# Aluminium chloride carry-over in a chlorine line: inferring the wall parameters from the metal delivered

## Problem

Chlorine flows through a corroding aluminium tube of inner diameter $d$ = 4.0 mm, perimeter $P=\pi d$ and length $L$ = 2.0 m, at temperature $T$ = 300 K and pressure $p$ = 100 kPa. A chloride layer on the wall gives off vapour. A trap at the outlet measures $J$, the number of aluminium atoms delivered per unit time. The flow $Q$ is the volume flow at the temperature and pressure of the line. The following $N=5$ readings were made for this exercise and are rounded as data are.

| $i$ | $Q_i$ (cm³/s) | $J_i$ (atoms/s) |
|---|---|---|
| 1 | 2.0 | 1.18 × 10¹³ |
| 2 | 4.0 | 1.94 × 10¹³ |
| 3 | 8.0 | 2.83 × 10¹³ |
| 4 | 16.0 | 3.46 × 10¹³ |
| 5 | 32.0 | 3.72 × 10¹³ |

The line is described by a model with five premises, and all inferred values belong to this model.

1. The state is steady, the gas is ideal, and $T$, $p$ and $Q$ are the same at every cross-section.
2. The metal travels as vapour, assumed to consist of Al₂Cl₆ molecules with $\nu$ = 2 metal atoms each. Concentrations count molecules per volume.
3. The concentration $c(z)$ at distance $z$ from the inlet is uniform over the cross-section. The vapour moves with the flow, without axial diffusion.
4. The wall releases $k(c_e-c)$ molecules per unit area and time. The transfer coefficient $k$ and the equilibrium concentration $c_e$ are positive and independent of position, time and flow.
5. The entering chlorine is free of metal: $c(0)=0$.

Each $\ln J_i$ carries an independent random error $\varepsilon_i$ of zero mean and standard deviation $\sigma$ = 2 %. There are also three independent calibration errors: 5 % in a factor common to all trap readings, 2 % in a factor common to all flows, and 1 % in the wall area $PL$. Uncertainties are standard deviations, propagated to first order. Logarithms of dimensional quantities are taken in fixed units, and a change of a logarithm is quoted as a relative change in per cent.

**(a)** Derive $J(Q)$ and its limits, and state which parameters the readings can determine.

**(b)** Invert readings 2 and 3 in closed form and find the error of the wall conductance $G=kPL$.

**(c)** Infer $c_e$, $k$ and the ceiling of $J$ from all five readings.

**(d)** Derive how the random errors carry into these results.

**(e)** Add the calibration errors, and find the bias caused by metal in the entering gas.

**(f)** Predict the flow at which $J$ reaches 95 % of its ceiling, and the delivery of a tube shortened to $L'$ = 0.50 m at $Q'$ = 10 cm³/s.

## Solution

### (a) The forward model

In a slice of length $dz$, the increase of the molecular flow $Qc$ equals the release from the wall area $P\,dz$:

$$Q\frac{dc}{dz}=kP\,(c_e-c). \tag{1}$$

The deficit $c_e-c$ therefore decays as $\exp(-kPz/Q)$. By premise 5 it starts from $c_e$, so the outlet concentration and the metal delivery are

$$c(L)=c_e\left(1-e^{-x}\right),\qquad J=\nu Q\,c_e\left(1-e^{-x}\right),\qquad x=\frac{G}{Q}=\frac{kPL}{Q}. \tag{2}$$

Substituting $Q=G/x$ gives

$$J=J_\infty\,\frac{1-e^{-x}}{x}=J_\infty\int_0^1 e^{-xt}\,dt,\qquad J_\infty=\nu\,kPL\,c_e. \tag{3}$$

The integral falls strictly from 1 to 0 as $x$ goes from 0 to infinity. Hence $J$ rises strictly with $Q$, from zero to the ceiling $J_\infty$, while the outlet concentration falls. For $Q\ll G$ the gas leaves saturated and $J\simeq\nu Qc_e$. For $Q\gg G$ the concentration stays far below $c_e$, and the whole wall releases vapour at the rate $kc_e$ per unit area.

Equation (2) contains two unknowns, $c_e$ and $G$. The coefficient $k$ follows from $G$ and the wall area. The sensitivities of a reading to the unknowns are

$$\frac{\partial\ln J}{\partial\ln c_e}=1,\qquad \frac{\partial\ln J}{\partial\ln G}=s(x)=\frac{x}{e^{x}-1}. \tag{4}$$

Since $1/s=\int_0^1e^{xt}\,dt$ increases with $x$, the sensitivity $s$ rises strictly from 0 at low flow to 1 at high flow. Readings at different flows thus respond differently to $G$ and equally to $c_e$, which allows the two to be separated.

### (b) Inversion of two readings

The flows satisfy $Q_3=2Q_2$. Put $u=G/Q_3$, so that $x_3=u$ and $x_2=2u$. The concentration $c_e$ cancels from the ratio of the readings:

$$r=\frac{J_3}{J_2}=\frac{2\,(1-e^{-u})}{1-e^{-2u}}=\frac{2}{1+e^{-u}}. \tag{5}$$

A solution with finite positive $u$ exists if $1<r<2$, and it is then unique. Equation (5) gives $e^{-u}=(2-r)/r$ and $1-e^{-u}=2(r-1)/r$. With equation (2),

$$G=Q_3\ln\frac{r}{2-r},\qquad c_e=\frac{J_3^{\,2}}{2\nu Q_3\,(J_3-J_2)}. \tag{6}$$

The data give $r$ = 1.459, $G$ = 7.93 cm³/s and $c_e$ = 2.81 × 10¹² cm⁻³.

Differentiating equation (5) gives $d\ln r/d\ln u=u/(e^u+1)$. The error of $\ln r$ is $\varepsilon_3-\varepsilon_2$, with standard deviation $\sqrt2\,\sigma$. The relative error of $G$ is therefore

$$\sigma_{\text{pair}}=\sqrt2\,\sigma\,\frac{e^{u}+1}{u}, \tag{7}$$

which is 10.5 % at the inferred $u$ = 0.991.

The derivative of $(e^u+1)/u$ has the sign of $e^u(u-1)-1$. This expression increases for $u>0$ and vanishes at $u$ = 1.28, where the error is least. No pair of single readings with a flow ratio of 2 gives $G$ to better than 10.2 %.

### (c) Fit of all readings

The errors of the logarithms have equal variance, so the readings receive equal weights. With $a=\ln c_e$ and $b=\ln G$, minimise $\sum_i\rho_i^2$, where

$$\rho_i=h_i(G)-a,\qquad h_i(G)=\ln\frac{J_i}{\nu Q_i\,(1-e^{-G/Q_i})}.$$

By equation (4), $\partial\rho_i/\partial a=-1$ and $\partial\rho_i/\partial b=-s_i$, with $s_i=s(G/Q_i)$. The conditions for a minimum are

$$\sum_i\rho_i=0,\qquad \sum_i s_i\rho_i=0. \tag{8}$$

Let a bar denote the mean over the readings. The first condition gives $a=\bar h(G)$. The second then becomes an equation in the single unknown $G$:

$$\sum_i s_i(G)\left[h_i(G)-\bar h(G)\right]=0. \tag{9}$$

Its numerical solution, followed by $c_e=e^{\bar h}$, $k=G/(PL)$ and $J_\infty=\nu Gc_e$, gives:

- $G$ = 6.97 cm³/s;
- $c_e$ = 3.01 × 10¹² cm⁻³, a mole fraction $c_ek_BT/p$ = 1.25 × 10⁻⁷, where $k_B$ is Boltzmann's constant;
- $k$ = 0.0277 cm/s, for the wall area $PL$ = 251 cm²;
- $J_\infty$ = 4.20 × 10¹³ atoms/s.

| $i$ | $x_i$ | $s_i$ | fitted $J$ (atoms/s) | $\rho_i$ (%) |
|---|---|---|---|---|
| 1 | 3.48 | 0.110 | 1.17 × 10¹³ | 1.1 |
| 2 | 1.74 | 0.370 | 1.99 × 10¹³ | -2.4 |
| 3 | 0.871 | 0.627 | 2.80 × 10¹³ | 1.0 |
| 4 | 0.435 | 0.798 | 3.40 × 10¹³ | 1.7 |
| 5 | 0.218 | 0.895 | 3.77 × 10¹³ | -1.4 |

According to the fit, the gas leaves at 96.9 % of saturation at the lowest flow, and the delivery is 89.9 % of the ceiling at the highest.

The five readings are compared with equation (2) and its two limits, plotted against the flow for the fitted $G$ = 6.97 cm³/s and $c_e$ = 3.01 × 10¹² cm⁻³. The delivery follows the saturation line $\nu Qc_e$ at low flow and bends towards the ceiling $J_\infty$ at high flow. The two limits meet at $Q=G$, and the readings lie on both sides of this crossover, so they fix both $c_e$ and $G$.

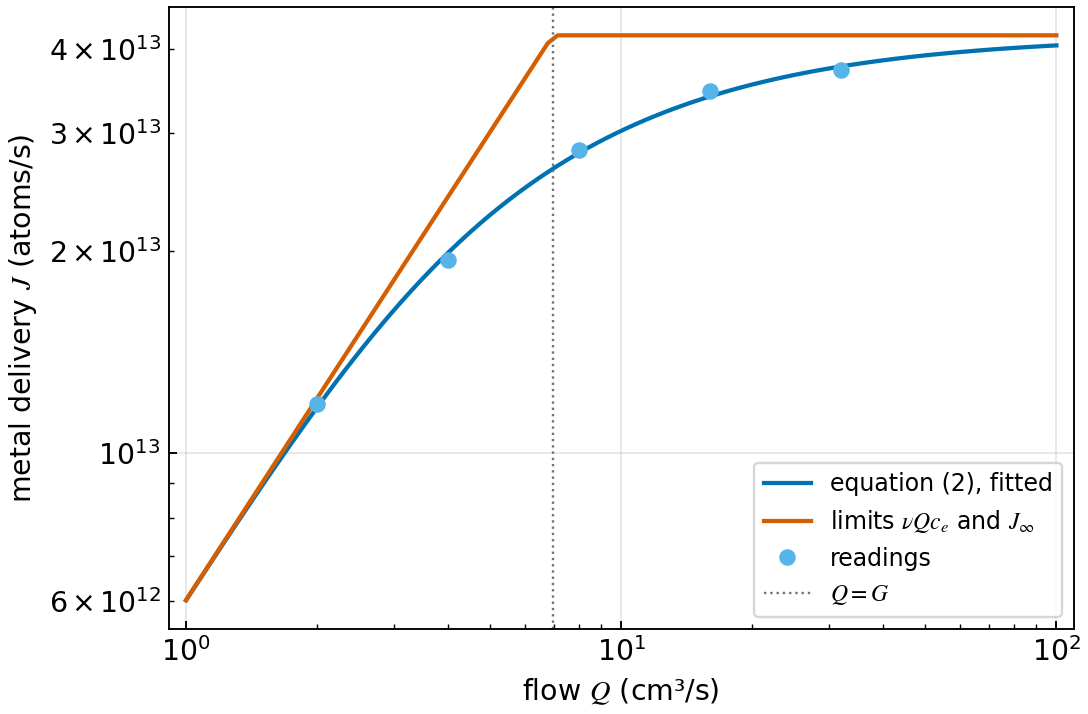

### (d) Propagation of the random errors

Let $\delta a$ and $\delta b$ be the departures of the fitted parameters from the true ones. To first order the residuals are

$$\rho_i=\varepsilon_i-\delta a-s_i\,\delta b,$$

and to this order the $s_i$ may be evaluated at the fitted $G$. Inserting the residuals into equations (8) and eliminating $\delta a$ gives

$$\delta b=\frac1S\sum_i(s_i-\bar s)\,\varepsilon_i,\qquad \delta a=\bar\varepsilon-\bar s\,\delta b,\qquad S=\sum_i(s_i-\bar s)^2. \tag{10}$$

The $\varepsilon_i$ are independent, so $\bar\varepsilon$ has variance $\sigma^2/N$ and $\delta b$ has variance $\sigma^2/S$. Their covariance is proportional to $\sum_i(s_i-\bar s)$ and vanishes.

Consider a quantity $X$ whose error is $\delta\ln X=\delta a+w\,\delta b$, with a fixed weight $w$. This error equals $\bar\varepsilon+(w-\bar s)\,\delta b$, a sum of uncorrelated terms. The relative errors of $G$ and $X$ are thus

$$\sigma_G=\frac{\sigma}{\sqrt S},\qquad \sigma_X=\sigma\sqrt{\frac1N+\frac{(w-\bar s)^2}{S}}. \tag{11}$$

The weight is $w=0$ for $c_e$, $w=1$ for $J_\infty$, and $w=s(x)$ for a predicted delivery. For the two readings of part (b), $S=\tfrac12[s(u)-s(2u)]^2$ and $s(u)-s(2u)=u/(e^u+1)$, so equation (11) reproduces equation (7).

For all five readings, $\bar s$ = 0.560 and $S$ = 0.412. The table applies equation (11) to the full set and to two subsets, with the $s_i$ of part (c) in each case.

| Readings used | error of $c_e$ (%) | error of $G$ (%) | error of $J_\infty$ (%) |
|---|---|---|---|
| 1 and 2 | 3.0 | 10.9 | 8.4 |
| 4 and 5 | 24.7 | 29.1 | 4.7 |
| all five | 2.0 | 3.1 | 1.6 |

The low-flow pair fixes $c_e$ better than the high-flow pair does, and the high-flow pair fixes the ceiling better. At fixed $\sigma$, a small error in $G$ requires a large spread $S$ of the sensitivities.

Equation (10) also gives the covariance $-\sigma^2\bar s/S$ of $\delta a$ and $\delta b$. Their correlation coefficient is

$$-\frac{\bar s}{\sqrt{\bar s^{\,2}+S/N}},$$

which equals −0.890. An overestimate of $G$ tends to come with an underestimate of $c_e$, and here the product $J_\infty$ is known better than either factor. Adding the two errors in quadrature as if they were independent would give 3.7 % in place of 1.6 %.

The residuals provide a check of the fit. Equation (10) implies

$$\sum_i\rho_i^2=\sum_i\varepsilon_i^2-N\bar\varepsilon^{\,2}-S\,\delta b^2,$$

whose expectation is $(N-2)\sigma^2$. The statistic $\chi^2=\sum_i\rho_i^2/\sigma^2$ therefore has expectation 3. The fit gives 3.15, so the scatter is consistent with the model and the stated $\sigma$.

### (e) Calibration errors and metal at the inlet

Let the recorded deliveries, flows and wall area be the true ones multiplied by $\lambda_J$, $\lambda_Q$ and $\lambda_A$. Equation (2) fits the rescaled data with unchanged $x_i$ and unchanged residuals when

$$G\to\lambda_QG,\qquad c_e\to\frac{\lambda_J}{\lambda_Q}\,c_e,\qquad k\to\frac{\lambda_Q}{\lambda_A}\,k,\qquad J_\infty\to\lambda_JJ_\infty. \tag{12}$$

These errors leave no trace in $\chi^2$, and repeating the readings does not reduce them. The flow calibration cancels from the ceiling, and the trap calibration cancels from $k$. The contributions are independent of one another and of the random errors, so their variances add.

| Quantity | Value | random (%) | trap (%) | flow (%) | area (%) | total (%) |
|---|---|---|---|---|---|---|
| $c_e$ | 3.01 × 10¹² cm⁻³ | 2.0 | 5 | 2 | 0 | 5.7 |
| $k$ | 0.0277 cm/s | 3.1 | 0 | 2 | 1 | 3.8 |
| $J_\infty$ | 4.20 × 10¹³ atoms/s | 1.6 | 5 | 0 | 0 | 5.3 |

The trap calibration is the largest contribution for $c_e$ and $J_\infty$. The random error is the largest for $k$.

Now replace premise 5 by $c(0)=c_0>0$. Equation (1) gives

$$c(L)=c_e-(c_e-c_0)\,e^{-x}=c_e\left(1-e^{-x}\right)\left[1+\frac{c_0/c_e}{e^{x}-1}\right].$$

The delivery gains the term $\nu Qc_0e^{-x}$, which grows without bound with $Q$, so the ceiling rests on a clean inlet. If such data are fitted with equation (2), the bracket acts to first order as an error $\varepsilon_i=(c_0/c_e)/(e^{x_i}-1)$. Equation (10) turns it into the bias

$$\delta\ln k=\delta b=\frac{c_0}{c_e}\,\frac1S\sum_i\frac{s_i-\bar s}{e^{x_i}-1}. \tag{13}$$

For the present flows the factor multiplying $c_0/c_e$ is 4.39. An assumed inlet concentration of 1 % of $c_e$ raises the inferred $k$ by 4.4 %, which exceeds its random error.

### (f) Predictions

By equation (3), the delivery reaches 95 % of the ceiling where $(1-e^{-x})/x$ equals that fraction. The root is $x$ = 0.103, so the flow is $Q=G/x$ = 67.3 cm³/s. It is proportional to $G$ and shares its random error of 3.1 %.

For the shortened tube, $x'=kPL'/Q'$ = 0.174, and equation (2) gives $J'$ = 9.63 × 10¹² atoms/s. Equation (11) with $w=s(x')$ = 0.915 gives a random error of 1.4 %. Take the ratio $L'/L$ as known and let $Q'$ be set with the same flow meter. By equation (12), $\lambda_Q$ then cancels from both $x'=(L'/L)\,G/Q'$ and $Q'c_e$, and the wall area does not enter. Adding the trap calibration gives a total error of 5.2 %.

At the same flow the full tube delivers 3.02 × 10¹³ atoms/s. Cutting it to 25 % of its length leaves 32 % of the delivery. The delivery falls less than in proportion to the length because the remaining upstream section has the largest deficit $c_e-c$ and so releases the most metal per unit length.